Dear colleague,

The global-flux hopping rule carries trajectories from a state 1 to a state 2 that is not directly coupled to it, at a rate set by a high-lying state 3. The fraction of trajectories that stop on state 3 is bounded by the summed rises of that state's quantum population. I will derive the rule for you from three requirements, prove this bound, and then solve a scattering model in which each of the fractions can be calculated.

My premises are these. A classical coordinate x(t) carries an electronic system with a finite number of orthonormal states. The states are diabatic: they do not depend on x, and all couplings sit in a real symmetric Hamiltonian matrix H(x). The amplitudes obey

iħ dcⱼ/dt = Σᵢ Hⱼᵢ cᵢ.   (1)

The factor i is the imaginary unit, while i as a subscript or beside an arrow names a state. The population of state j is ρⱼ = |cⱼ|², and the populations add up to 1.

Each trajectory also carries a label, its active diabatic state, which can change by a random hop at most once in a time step δt. Hops leave the amplitudes untouched. I write Nⱼ for the fraction of an infinite ensemble that has label j, and I start with Nⱼ = ρⱼ. I assume that all trajectories follow the same path x(t), so that they share one set of amplitudes, and that each proposed hop is accepted. I will lift this last premise when I come to energy conservation.

Inserting (1) into dρⱼ/dt = 2 Re(cⱼ* dcⱼ/dt), where the star means complex conjugation, gives

dρⱼ/dt = Σᵢ J(i→j),   J(i→j) = (2/ħ) Hⱼᵢ Im(cⱼ* cᵢ).   (2)

The current J changes sign when i and j are exchanged, so the total population is conserved.

Now consider one step. Let δρⱼ = ρⱼ(t + δt) − ρⱼ(t), and let ρⱼ without an argument mean the value at the start of the step. Put the states with δρ < 0 into the losing set A and those with δρ > 0 into the gaining set B. A state whose population does not change belongs to neither. By conservation, the total gain equals the total loss:

Φ = Σ(j∈B) δρⱼ = −Σ(k∈A) δρₖ.   (3)

I call Φ the global flux. If Φ = 0, no population changes and I prescribe no hop, so from here on Φ > 0.

Let P(i→j) be the probability that a trajectory with label i hops to a different state j during the step. If Nᵢ = ρᵢ at the start, the fraction of the whole ensemble that makes this hop is T(i→j) = ρᵢ P(i→j). My first requirement is that arrivals minus departures equal the quantum change for each state:

Σᵢ T(i→j) − Σₖ T(j→k) = δρⱼ.   (4)

My second requirement is that the mean number of hops, which is the sum of all the T, be as small as (4) allows. Since no T is negative, this sum is at least the sum of the arrivals in B. By (4), the arrivals in B equal Φ plus the departures from states of B. The mean number of hops is therefore at least Φ, and it equals Φ if and only if no hop ends outside B and no hop starts in B. A state in neither set then has no arrivals and, by (4), no departures. A scheme that reaches the lower bound thus sends all its hops from A to B, and (4) becomes

Σ(j∈B) T(i→j) = −δρᵢ for i in A,
Σ(i∈A) T(i→j) = δρⱼ for j in B.   (5)

My third requirement is that the destination of a hop be statistically independent of its origin. Then T(i→j) = −δρᵢ qⱼ, with one set of destination probabilities qⱼ for all the losing states. Summing over i in A and using (3) and (5) gives Φ qⱼ = δρⱼ. These qⱼ add up to 1, so both lines of (5) hold and the lower bound is reached. Hence T(i→j) = −δρᵢ δρⱼ/Φ. Dividing by ρᵢ and writing Φ as the sum over A, we have the global-flux rule:

P(i→j) = (δρⱼ/ρᵢ) × (δρᵢ / Σ(k∈A) δρₖ) for i in A and j in B,   (6)

with P(i→j) = 0 for all other pairs. With two or three states, at least one of the sets has a single member. Equations (5) then fix each T by themselves, and (6) follows from the first two requirements alone.

You can check that (6) defines probabilities for a step of any length. A state in A has ρᵢ > 0, because it has population to lose. The first factor is positive, and the second is a ratio of two negative numbers. The total probability of leaving i is

Σ(j∈B) P(i→j) = −δρᵢ/ρᵢ = 1 − ρᵢ(t + δt)/ρᵢ,   (7)

which lies between 0 and 1. To apply the rule, you lay the probabilities P(i→j) end to end on the unit interval and draw a uniform random number. The segment in which it falls selects the destination, and the remainder of the interval means no hop.

The rule reproduces all population changes, by induction over the steps. Suppose that N = ρ for each state at the start of a step. For a losing state, (7) gives

Nᵢ(t + δt) = ρᵢ (1 + δρᵢ/ρᵢ) = ρᵢ(t + δt).

For a gaining state, the second factors in (6) add up to 1 over A, so

Nⱼ(t + δt) = ρⱼ + Σ(i∈A) ρᵢ P(i→j) = ρⱼ + δρⱼ = ρⱼ(t + δt).

The remaining states neither receive nor lose trajectories. Since the equality holds initially, it holds after each step.

For comparison I define the fewest-switches rule, in the same diabatic basis, by the pairwise currents:

P_FS(i→j) = max[0, ∫ J(i→j) dt]/ρᵢ.   (8)

The integral runs over the step, which I take short enough for these probabilities to add up to at most 1. The net fraction moved from i to j is then ∫ J(i→j) dt, so by (2) this rule also satisfies (4).

Take two states, and number them so that 1 loses and 2 gains. The sum over A has the single term δρ₁, the second factor of (6) is 1, and P(1→2) = δρ₂/ρ₁. By (2), δρ₂ is the integral of the single current J(1→2). Therefore

P(1→2) = P_FS(1→2) = δρ₂/ρ₁,   (9)

and both rules give zero for the reverse hop. For two states the global-flux rule is the fewest-switches rule.

For superexchange I take three states, with H₁₁ = H₂₂ = 0, a constant H₃₃ = Δ > 0, and H₁₂ = 0. The couplings H₁₃ = V₁₃(x) and H₃₂ = V₃₂(x) vanish far from the collision region. The system starts in state 1 at t = −∞. Equation (1) reads

iħ dc₁/dt = V₁₃ c₃,
iħ dc₂/dt = V₃₂ c₃,
iħ dc₃/dt = Δ c₃ + u,   with u = V₁₃ c₁ + V₃₂ c₂.   (10)

Solve the third equation with an integrating factor and integrate once by parts. With both integrals running over t′ from −∞ to t,

c₃(t) = −(i/ħ) ∫ exp[−iΔ(t − t′)/ħ] u(t′) dt′
= −u(t)/Δ + (1/Δ) ∫ exp[−iΔ(t − t′)/ħ] (du/dt′) dt′.   (11)

Each further integration by parts applies another factor (ħ/Δ) d/dt to u. Let the couplings be smooth, of size V, and vary on a time scale τ. A derivative of a coupling then brings a factor of order ħ/(Δτ). A derivative of c₁ or c₂, whose rate of change is of order V²/(ħΔ) by (10), brings a factor of order V²/Δ². For the results that I call leading order, I assume both factors to be much smaller than 1 and keep c₃ = −u/Δ. The first two equations of (10) become

iħ dc₁/dt = −(V₁₃²/Δ) c₁ + V_eff c₂,
iħ dc₂/dt = V_eff c₁ − (V₃₂²/Δ) c₂,

V_eff = −V₁₃V₃₂/Δ.   (12)

States 1 and 2 are each shifted downward and are joined by the effective coupling V_eff, whose minus sign goes with my convention that state 3 lies above them by Δ. With c₃ = −u/Δ, the population of state 3 is at leading order

ρ₃ = |u|²/Δ².   (13)

The two hopping rules treat the transfer from state 1 to state 2 differently, as I now show without using the expansion. Since H₁₂ = 0, the current J(1→2) vanishes, and (8) forbids a direct hop. Under fewest switches, each trajectory that ends on state 2 has been on state 3, so the fraction that visits state 3 is at least ρ₂(∞).

Rule (6) contains no matrix element. Take a step in which state 1 loses and state 2 gains. If state 3 gains or is unchanged, then A = {1} and T(1→2) = δρ₂, which is at most −δρ₁. If state 3 loses, then B = {2} and T(1→2) = −δρ₁, which is less than δρ₂. The two cases combine into

P(1→2) = min(−δρ₁, δρ₂)/ρ₁.   (14)

This is positive although H₁₂ = 0. Since −δρ₁ = δρ₂ + δρ₃ by conservation, (14) differs from the two-state expression δρ₂/ρ₁ of (9) by at most |δρ₃|/ρ₁.

To count the visits to state 3, use (5). The fraction of the ensemble that enters it in a step is δρ₃ if that change is positive, and zero otherwise. The mean number of entries per trajectory over the whole collision is therefore

R₃ = Σ(steps) max(δρ₃, 0).   (15)

Let Q be the fraction of trajectories that visit state 3 at least once. Each of them contributes at least one entry, so

Q ≤ R₃.   (16)

The fraction ending on state 2 is ρ₂(∞). A fraction of at least ρ₂(∞) − R₃ therefore arrives there without having been on state 3.

I now replace the premise that all hops are accepted by energy conservation. The coordinate has mass M and feels the force −dHᵢᵢ/dx of its active state i. A hop changes the kinetic energy by the amount that keeps the total energy fixed. If the kinetic energy is insufficient, the hop is rejected, and the label and velocity stay as they were. Choose the incoming speed v so that K = Mv²/2 < Δ. All hops into state 3 are then rejected, and I call that state closed. States 1 and 2 are flat and degenerate, so neither the motion on them nor a hop between them changes the speed. The common path x = vt now follows from the dynamics, and the amplitudes still obey (10).

With state 3 closed, fewest switches leaves all trajectories on state 1, since its one way out is rejected. For the global-flux rule, compare two ensembles on the path x = vt that use the same random numbers, one accepting all hops and the other rejecting hops into state 3. Two corresponding trajectories have the same label until a hop into state 3 is first proposed, and that happens to a fraction Q of the pairs. The fractions that end on state 2 can thus differ by at most Q. The accepting ensemble ends with the fraction ρ₂(∞) there, so the ensemble with state 3 closed satisfies

|N₂(∞) − ρ₂(∞)| ≤ Q ≤ R₃.   (17)

To make the collision solvable I choose equal couplings,

V₁₃ = V₃₂ = V(x) = V₀ sech(x/a),   x = vt,   τ = a/v,

and I take the limit of short steps. Subtracting the first two equations of (10) shows that c₁ − c₂ keeps its initial value 1. With F = c₁ + c₂ we have

c₁ = (F + 1)/2,   c₂ = (F − 1)/2.   (18)

At leading order, the sum of the two equations (12) is iħ dF/dt = −(2V²/Δ) F. Hence F = exp(2iθ), where θ is the time integral of V²/(ħΔ) from −∞ to t. Equation (18) gives ρ₂ = sin²θ, and (13) gives ρ₃ = V²/Δ², which has a single maximum at x = 0. The integral of sech² over the real line is 2, so the leading-order results are

ρ₂(∞) = sin²Θ,   Θ = 2V₀²τ/(ħΔ),   R₃ = V₀²/Δ² = Θħ/(2Δτ).   (19)

If you increase Δτ/ħ while adjusting V₀ to hold Θ fixed, the transfer in (19) stays the same and the bound on the visiting fraction tends to zero. This is the sense in which state 3 acts as a virtual level.

The same model can be solved without the expansion. Define s = t/τ, λ = Δτ/ħ and n = √2 V₀τ/ħ. Equations (10) become

i dF/ds = √2 n sech(s) c₃,
i dc₃/ds = λ c₃ + (n/√2) sech(s) F.   (20)

Change to the variable z = (1 + tanh s)/2, which runs from 0 to 1 during the collision and equals 1/2 at x = 0. Then dz/ds = 2z(1 − z) and sech s = 2√[z(1 − z)]. With a prime now meaning d/dz, the first equation of (20) gives

c₃ = i √[z(1 − z)] F′/(√2 n).   (21)

Differentiating this, we find

i dc₃/ds = −(√2/n) √[z(1 − z)] [z(1 − z) F″ + (1/2 − z) F′].

Insert both expressions into the second equation of (20) and cancel the common square root. The result is the hypergeometric equation

z(1 − z) F″ + (γ − z) F′ + n² F = 0,   γ = (1 + iλ)/2.   (22)

Put F = Σₖ fₖ zᵏ, with k starting at 0, and collect the terms in zᵏ:

f₀ = 1,   fₖ₊₁ = fₖ (k² − n²)/[(k + 1)(k + γ)].   (23)

This solution has F = 1 and c₃ = 0 at z = 0, as the initial state requires. If n is a positive integer, the series stops at zⁿ, and the three populations are polynomials in z:

ρ₁ = |F + 1|²/4,   ρ₂ = |F − 1|²/4,   ρ₃ = z(1 − z)|F′|²/(2n²).   (24)

In that case ρ₃ returns to zero at z = 1. The series is the terminating hypergeometric series ₂F₁(−n, n; γ; z), whose value at z = 1 is given by the Chu–Vandermonde identity. With k running from 1 to n,

F(1) = Πₖ (γ − k)/(γ + k − 1) = Πₖ [λ + i(2k − 1)]/[λ − i(2k − 1)].

Each factor has modulus 1 and phase 2 arctan[(2k − 1)/λ]. Therefore

ρ₂(∞) = sin²χ,   χ = Σₖ arctan[(2k − 1)/λ].   (25)

The first n odd numbers add up to n², so for large λ at fixed n the angle χ approaches n²/λ. This equals Θ, and we recover the transfer (19) produced by V_eff.

For the numerical illustration I assume a model with gap Δ = 0.25 eV, range a = 0.1 nm, mass M = 5 amu and coupling strength n = 4, and I send the particle in at v = 2000 m/s. Then τ = 5.00 × 10⁻¹⁴ s, λ = 19.0 and V₀ = 37.2 meV. The effective coupling at x = 0 is −5.55 meV. The kinetic energy is K = 0.104 eV, below the gap, so state 3 is closed when energy conservation is imposed. Equation (25) gives ρ₂(∞) = 0.5344, and the leading-order formula (19) gives 0.5570.

For these values, the integral of |ρ′| equals the magnitude of the net change for the polynomials ρ₁ and ρ₂ over the whole interval of z, and for ρ₃ over each half of it. Thus ρ₁ falls throughout, ρ₂ rises throughout, and ρ₃ rises until x = 0 and falls afterwards. On the way in, A = {1} and B = {2, 3}. On the way out, A = {1, 3} and B = {2}. The summed rise (15) is the value of ρ₃ at z = 1/2, namely R₃ = 0.0197, against 0.0222 from (19).

First prescribe the path and accept all hops. Under the global-flux rule, a trajectory can enter state 3 on the way in and must then leave it for state 2 on the way out, and no trajectory leaves state 2. No trajectory enters state 3 twice, so Q = R₃. The fraction that hops directly from 1 to 2 is ρ₂(∞) − R₃ = 0.5148, which is 96.3 percent of the transfer. The mean number of hops per trajectory is ρ₂(∞) + R₃ = 0.554. Under fewest switches, the currents J(1→3) = −dρ₁/dt and J(3→2) = dρ₂/dt are nowhere negative, so each transferred trajectory takes the route 1→3→2 once. The visiting fraction is then 0.5344, and the mean number of hops is 2ρ₂(∞) = 1.07.

Now close state 3. Under the global-flux rule, N₁ decreases through the hops (14) and receives no arrivals. On the way in, (14) gives

N₁′/N₁ = −ρ₂′/ρ₁ = (ρ₁′ + ρ₃′)/ρ₁,

and on the way out it gives N₁′/N₁ = ρ₁′/ρ₁. Integrating from N₁ = ρ₁ = 1 at z = 0, and using N₂ = 1 − N₁, we obtain

N₂(∞) = 1 − ρ₁(∞) exp(η),   η = ∫ (ρ₃′/ρ₁) dz from z = 0 to 1/2.   (26)

Here ρ₁(∞) = cos²χ = 0.4656, and the integral over the polynomials (24) is η = 0.0204. With state 3 closed, you would therefore count no trajectories on state 2 under diabatic fewest switches, and a fraction N₂(∞) = 0.5248 under the global-flux rule, none of which has been on state 3. That fraction lies below the quantum population by 0.0096, within the bound R₃ = 0.0197 of (17).

With state 3 closed, the global-flux fraction N₂ follows the rise of the quantum population ρ₂ closely, lying slightly above it at x = 0 and ending slightly below it. I plot both against x/a for n = 4 and λ = 19.0, together with the falling population ρ₁ and with ρ₃, which is magnified ten times. The maximum of ρ₃, which you see at x = 0, has the value R₃ that bounds the final difference between ρ₂ and N₂.

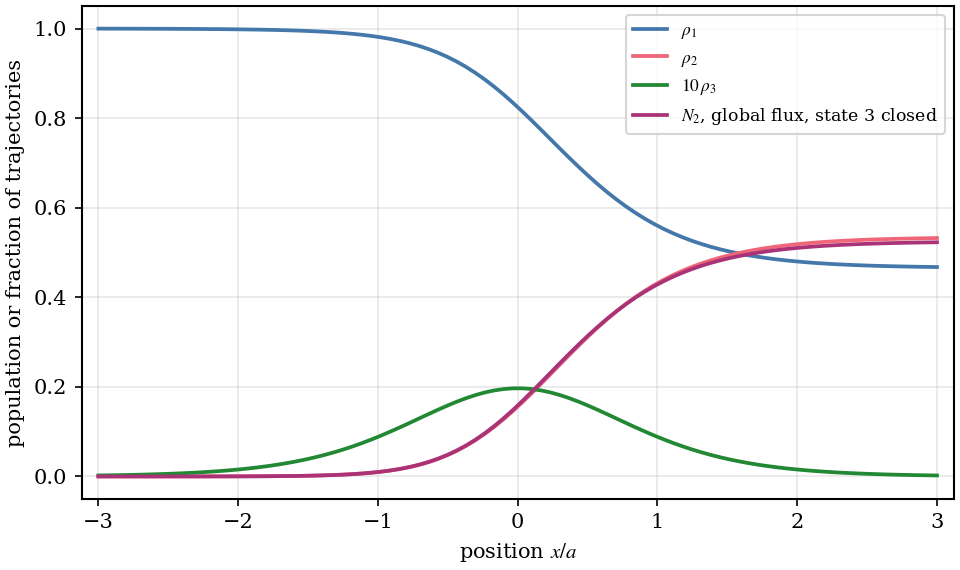

